# Hydrogen in a clamped niobium film: response to pressure, orientation, misfit and temperature

A solid that expands when it dissolves a gas takes up less of it when it is bonded, free of stress before uptake, to a rigid substrate. The model film here is (001)-oriented Nb on sapphire, in equilibrium with H$_2$ at pressure $p$.

## Premises and conventions

- $x$ is the number of H atoms per Nb atom. The solute is dilute and ideal, so its chemical potential in the stress-free solid is $\mu^*+RT\ln x$. The gas is ideal.
- The stress-free lattice expands equally in all directions, by the linear strain $\eta x$ relative to $x=0$.
- The sapphire is thick and rigid and dissolves no hydrogen. It fixes the in-plane dimensions of the film. The top face is free of traction.
- The film responds by linear elasticity, with stiffness independent of $x$ and $T$, and without plastic flow.
- Tensile stress and strain are positive. $V_m$ is the volume of the solute-free metal per mole of Nb.

## The law for the clamped film

In the free solid, equality of $\mu^*+RT\ln x_0$ with half the chemical potential of H$_2$ gives Sieverts' law,

$$x_0=K_s\sqrt p .$$

In the film, let $e_0$ be the in-plane elastic strain at $x=0$. Since the total in-plane strain is fixed, the elastic strain at composition $x$ is $e=e_0-\eta x$. For a (001) film, zero normal stress requires a normal elastic strain $-2C_{12}e/C_{11}$. The in-plane stress is then

$$\sigma=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

This $M$ equals $E/(1-\nu)$ when Young's modulus $E$ and Poisson's ratio $\nu$ refer to the cube axes. The two in-plane directions together store the energy density $Me^2$.

At fixed gas pressure, equilibrium minimises the following potential per mole of Nb:

$$\Phi(x)=RT\,(x\ln x-x-x\ln x_0)+V_mM(e_0-\eta x)^2 .$$

Setting $d\Phi/dx=0$ gives

$$\ln x+Bx=\ln x_0+\frac{Be_0}{\eta},\qquad B=\frac{2V_mM\eta^2}{RT}. \tag{1}$$

The left side increases with $x$, so there is one solution. Multiplying the exponential of (1) by $B$ gives $Bx\,e^{Bx}=Bx_0e^{Be_0/\eta}$. With $W$ the principal branch of the Lambert function, defined by $We^W=z$,

$$x=\frac{1}{B}\,W\!\left(Bx_0\,e^{Be_0/\eta}\right). \tag{2}$$

For a film without stress at $x=0$, this becomes

$$\boxed{x=\frac{W(Bx_0)}{B}},\qquad B=\frac{2V_mE\eta^2}{(1-\nu)RT}.$$

Because $Bx>0$, equation (1) with $e_0=0$ gives $x<x_0$.

## The starting state

The temperature is 600 K and the pressure is 400 Pa. The elastic constants are compiled room-temperature values listed by D. N. Blaschke: $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The model uses them at all its temperatures. It further assumes $V_m=$ 11 cm³/mol, $\eta=$ 0.06, and a Sieverts constant that gives $x_0=$ 0.04 in the starting state.

These inputs give $M=$ 234 GPa and $B=$ 3.72. With $e_0=0$, the film contains $x=$ 0.0351, which is 0.878 of the free-solid value. Its stress is compressive, with magnitude $M\eta x=$ 0.493 GPa.

## Question

One condition is changed at a time, starting each time from the state above. Does the hydrogen content of the film rise or fall, and by what factor?

1. The pressure is lowered to 100 Pa, a quarter of its first value.
2. The film has (111) instead of (001) orientation.
3. The film is bonded with a tensile misfit strain $e_0=$ 0.003 at $x=0$.
4. The temperature is raised to 700 K at unchanged pressure. The film is one bonded without stress at this new temperature, so $e_0=0$ again. The model assumes that dissolution releases a heat $Q=$ 35 kJ per mole of H atoms, independent of temperature.

## Prediction by reasoning

Differentiating (1) gives the response to small changes:

$$d\ln x=\frac{d\ln x_0+d(Be_0/\eta)-x\,dB}{1+Bx}. \tag{3}$$

The denominator expresses a feedback. Each added H atom makes the in-plane stress less tensile or more compressive, and this raises the chemical potential of all the hydrogen in the film. Below, $x_1$ and $B_1$ denote the starting values, and $r$ is the new content divided by $x_1$.

**1. Lower pressure.** The content falls, because $x_0$ falls. As hydrogen leaves, the compression relaxes and favours the hydrogen that remains. The film therefore loses a smaller fraction than the free solid, whose content is halved. From (3),

$$\frac{d\ln x}{d\ln p}=\frac{1}{2(1+Bx)} .$$

During the change this exponent rises from its starting value, but stays below $1/2$. Hence

$$\left(\tfrac14\right)^{1/2}<r<\left(\tfrac14\right)^{1/[2(1+B_1x_1)]},$$

or 0.500 $<r<$ 0.542.

**2. Orientation (111).** The free-solid content $x_0$ is unchanged, so the biaxial modulus decides. An equal biaxial stress $\sigma$ in the (111) plane has normal components $2\sigma/3$ and shear components $-\sigma/3$ in the cube axes. The corresponding tensor strains are $2\sigma/[3(C_{11}+2C_{12})]$ and $-\sigma/(6C_{44})$. The strain along the in-plane direction $[1\bar10]$ is the first minus the second, so

$$M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

This is 141 GPa, less than for (001). The same expansion costs less energy, and the content rises.

For the size, (3) gives $d\ln x/dB=-x/(1+Bx)$. As $B$ falls, $x$ rises while $Bx=W(Bx_0)$ falls, so the magnitude of this rate grows along the way. The starting rate thus gives a lower bound. The free-solid content gives an upper bound:

$$\exp\!\left[\frac{x_1(B_1-B_{111})}{1+B_1x_1}\right]<r<\frac{x_0}{x_1},$$

or 1.047 $<r<$ 1.139.

**3. Tensile misfit.** The content rises, because the first hydrogen relieves tension instead of creating compression. Equation (1) also supplies a threshold. If $e_0=\eta x_0$, then $x=x_0$ solves it: the film is stress-free at exactly the composition of the free solid. Here $\eta x_0=$ 0.00240, which is smaller than the imposed $e_0$. The clamped film must therefore hold more hydrogen than the free solid.

An upper bound follows from (3), since $1/(1+Bx)$ decreases as $x$ rises:

$$\frac{x_0}{x_1}<r<\exp\!\left[\frac{B_1e_0/\eta}{1+B_1x_1}\right],$$

or 1.139 $<r<$ 1.179.

**4. Higher temperature.** Two effects compete. Dissolution releases heat, so $K_s$ falls; but $B\propto1/T$ also falls, which weakens the effect of clamping. With van 't Hoff's relation $d\ln K_s/dT=-Q/(RT^2)$, equation (3) becomes

$$\frac{d\ln x}{d\ln T}=\frac{-Q/(RT)+Bx}{1+Bx}.$$

The sign is negative if $Q>RTBx=2V_mM\eta^2x$. In the starting state the right side is 0.651 kJ/mol, below $Q$. It decreases as $x$ falls, so the inequality holds throughout the heating, and the content falls.

The free solid changes by the factor

$$k=\exp\!\left[\frac{Q}{R}\left(\frac1{T_2}-\frac1{T_1}\right)\right],$$

where $T_1$ and $T_2$ are the first and the new temperature. Equation (1), written for both states, gives $r=k\,e^{B_1x_1-B_2x_2}$. Since $B$ and $x$ both fall, $0<B_2x_2<B_1x_1$, and so

$$k<r<k\,e^{B_1x_1},$$

or 0.367 $<r<$ 0.418. The film loses a smaller fraction of its hydrogen than the free solid.

## Calculation

Each new state follows from (2) with its own $x_0$, $B$ and $e_0$.

| State | $x_0$ | $B$ | $x$ | $x/x_0$ | $r$ |
|---|---:|---:|---:|---:|---:|
| Start | 0.04 | 3.72 | 0.0351 | 0.878 | 1 |
| 1. Lower pressure | 0.0200 | 3.72 | 0.0187 | 0.933 | 0.532 |
| 2. (111) orientation | 0.04 | 2.24 | 0.0368 | 0.921 | 1.049 |
| 3. Tensile misfit | 0.04 | 3.72 | 0.0413 | 1.033 | 1.177 |
| 4. Higher temperature | 0.0147 | 3.19 | 0.0140 | 0.956 | 0.400 |

All four factors have the predicted sign and lie within their bounds.

The columns $x/x_0$ and $r$ answer different questions. The first compares the film with a free solid under the same conditions; the second compares the film with its own starting state. On lowering the pressure or raising the temperature, $r$ is below 1 while $x/x_0$ moves closer to 1: the film holds less hydrogen, and clamping suppresses a smaller fraction of the free-solid content. In the (111) film, $x/x_0$ and the content rise together, because $x_0$ is unchanged. With the tensile misfit, $x/x_0$ exceeds 1, since the imposed strain is larger than the expansion $\eta x_0$ of the free solid.

At which pressures does a clamped film hold more hydrogen than the free solid? The plot shows $x/x_0$ against $p$ for the (001) and (111) films at 600 K with $e_0=0$, the (001) film at the same temperature with $e_0=$ 0.003, and the (001) film at 700 K with $e_0=0$. Only the film with tensile misfit exceeds the free solid, and only below 625 Pa, where $\eta x_0$ reaches $e_0$; the other three ratios stay below 1 and fall as the pressure rises.

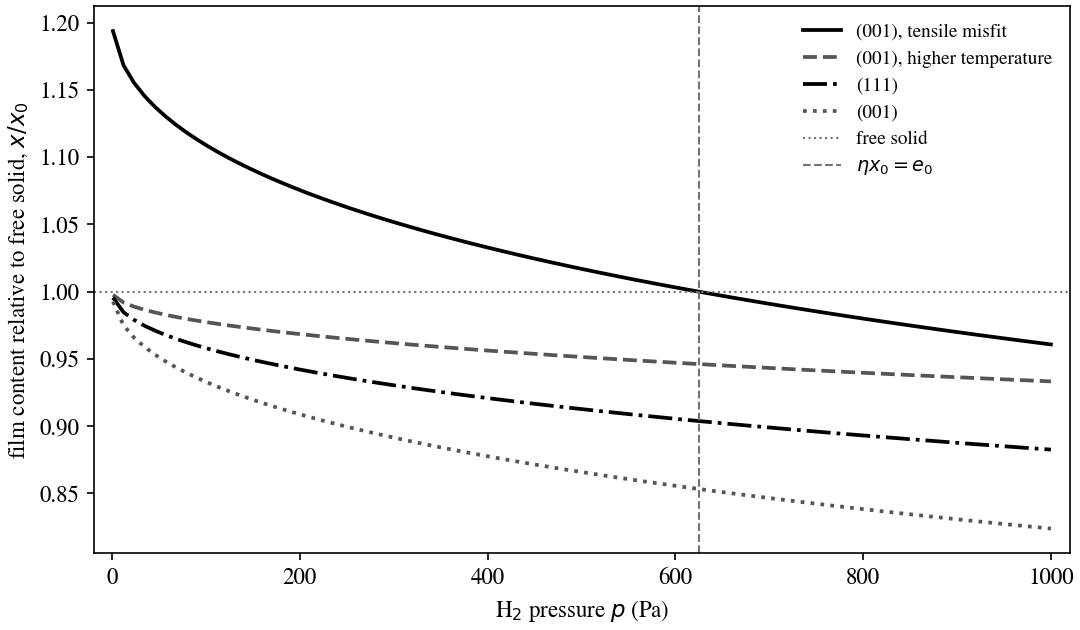

These factors belong to the model with its assumed $V_m$, $\eta$, $K_s$ and $Q$. The signs of changes 1 and 2 require less: for $e_0=0$ and positive $B$, a lower $x_0$ lowers $x$, and a smaller biaxial modulus raises it. The sign of change 3 also requires $\eta>0$, because a solute that contracts the lattice would be expelled by tension. The sign of change 4 depends on the comparison of $Q$ with $2V_mM\eta^2x$.